Dear colleague,

Your slit is too narrow for its gap by the criterion set in this problem.

**Problem.** A long slit of width $w$ = 0.5 µm is cut in a thin opaque mask and lit at normal incidence by a plane wave of wavelength $\lambda$ = 248 nm. The wafer lies a gap $g$ = 10 µm behind it, in a medium of refractive index 1. Find (a) the intensity on the axis and the half width of the main lobe, from centre to first zero; (b) the gap at which this half width equals $w$, and the narrowest slit that your gap allows by the same criterion.

**Solution.** I take a scalar field $U$ with time factor $e^{-i\omega t}$, equal to 1 in the slit and 0 on the mask, and a wafer that does not reflect. Then $I=|U|^2$ is the intensity relative to the incident one. With $k=2\pi/\lambda$ and $kg=253\gg1$, the Rayleigh–Sommerfeld integral at distance $x$ from the axis reads

$$U(x)=\frac{e^{-i\pi/4}}{\sqrt\lambda}\int_{-w/2}^{w/2}\frac{g}{r}\,\frac{e^{ikr}}{\sqrt r}\,dx',\qquad r=\sqrt{g^2+(x-x')^2}.\tag{1}$$

The paraxial premise is $|x-x'|\ll g$ with a quartic phase $k(x-x')^4/8g^3\ll1$. It lets us put $r=g$ in the amplitude and $r=g+(x-x')^2/2g$ in the phase. With $u=x'/w$,

$$I=N\left|\int_{-1/2}^{1/2}e^{i\pi N(x/w-u)^2}du\right|^2,\qquad N=\frac{w^2}{\lambda g}.\tag{2}$$

On expanding the square, the term in $x^2$ drops out of the modulus. The term in $u^2$ gives a phase of at most $\pi N/4$, which the Fraunhofer limit $N\ll1$ discards. The remaining integral of $e^{-2\pi iNux/w}$ yields

$$I(x)=\frac{w^2}{\lambda g}\,\mathrm{sinc}^2\frac{wx}{\lambda g},\qquad \mathrm{sinc}\,s=\frac{\sin\pi s}{\pi s}.\tag{3}$$

**(a)** Your data give

$$I(0)=N=\frac{(0.5\ \mu\mathrm m)^2}{(0.248\ \mu\mathrm m)(10\ \mu\mathrm m)}=0.101,$$

and the discarded phase is at most 0.0792 rad. The first zero of (3) lies at

$$x_1=\frac{\lambda g}{w}=4.96\ \mu\mathrm m.$$

There, however, the quartic phase for $x'=0$ is 1.92 rad, which violates the paraxial premise. To keep the angle, put $x=g\tan\theta$ and expand (1) for $w\ll g$ and $N\ll1$, with $r=g/\cos\theta$ in the amplitude and $r=g/\cos\theta-x'\sin\theta$ in the phase:

$$I=N\cos^3\theta\;\mathrm{sinc}^2\frac{w\sin\theta}{\lambda}.$$

This reduces to (3) at small angles and leaves $I(0)$ unchanged. Its first zero, at $\sin\theta=\lambda/w$, gives the half width

$$\tilde x_1=\frac{\lambda g}{\sqrt{w^2-\lambda^2}}=5.71\ \mu\mathrm m,$$

which is 15 % above the paraxial value.

Keeping the angle moves the first zero outward, as you can see in the plot of both profiles and the numerical value of $|U|^2$ from (1), on a logarithmic scale, for $w$ = 0.5 µm, $\lambda$ = 248 nm and $g$ = 10 µm. The three curves agree near the axis, but the full integral follows the profile that keeps the angle and has its first minimum near $\tilde x_1$ = 5.71 µm, beyond the paraxial zero at $x_1$ = 4.96 µm.

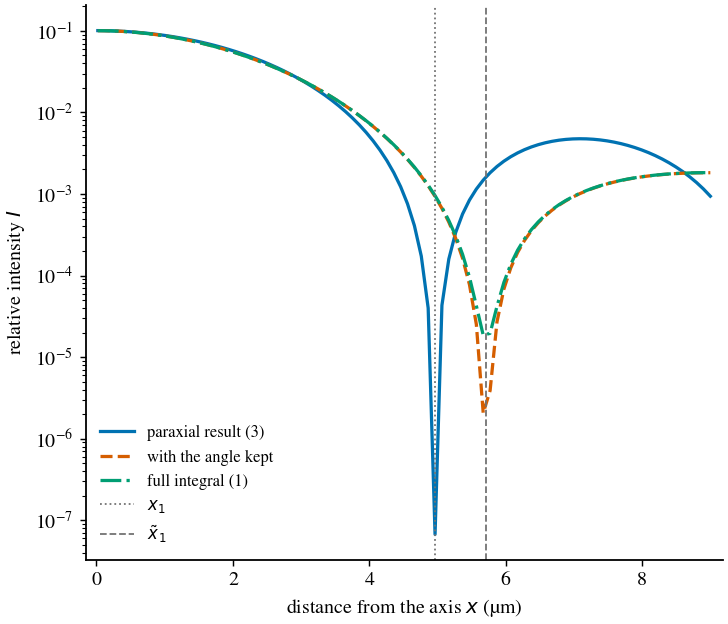

**(b)** I apply the criterion to the paraxial half width. Setting $x_1=w$ means $N=1$, so your slit calls for a gap no larger than

$$g_c=\frac{w^2}{\lambda}=\frac{(0.5\ \mu\mathrm m)^2}{0.248\ \mu\mathrm m}=1.01\ \mu\mathrm m.$$

At your present gap, $x_1\le w$ requires a width of at least

$$w_{\min}=\sqrt{\lambda g}=\sqrt{(0.248\ \mu\mathrm m)(10\ \mu\mathrm m)}=1.57\ \mu\mathrm m,$$

or 3.15 times that of your slit.

Both numbers extrapolate (3) to $N=1$, where the discarded phase reaches $\pi/4$. The scaling itself does not need this step, because the profile (2), as a function of $x/w$, depends on $N$ alone. Within the paraxial premise, a criterion on that profile therefore fixes a threshold $N_c$, and

$$w_{\min}=\sqrt{N_c\lambda g}\propto\sqrt{\lambda g}.$$

To halve the narrowest width at fixed wavelength, you must reduce the gap to a quarter.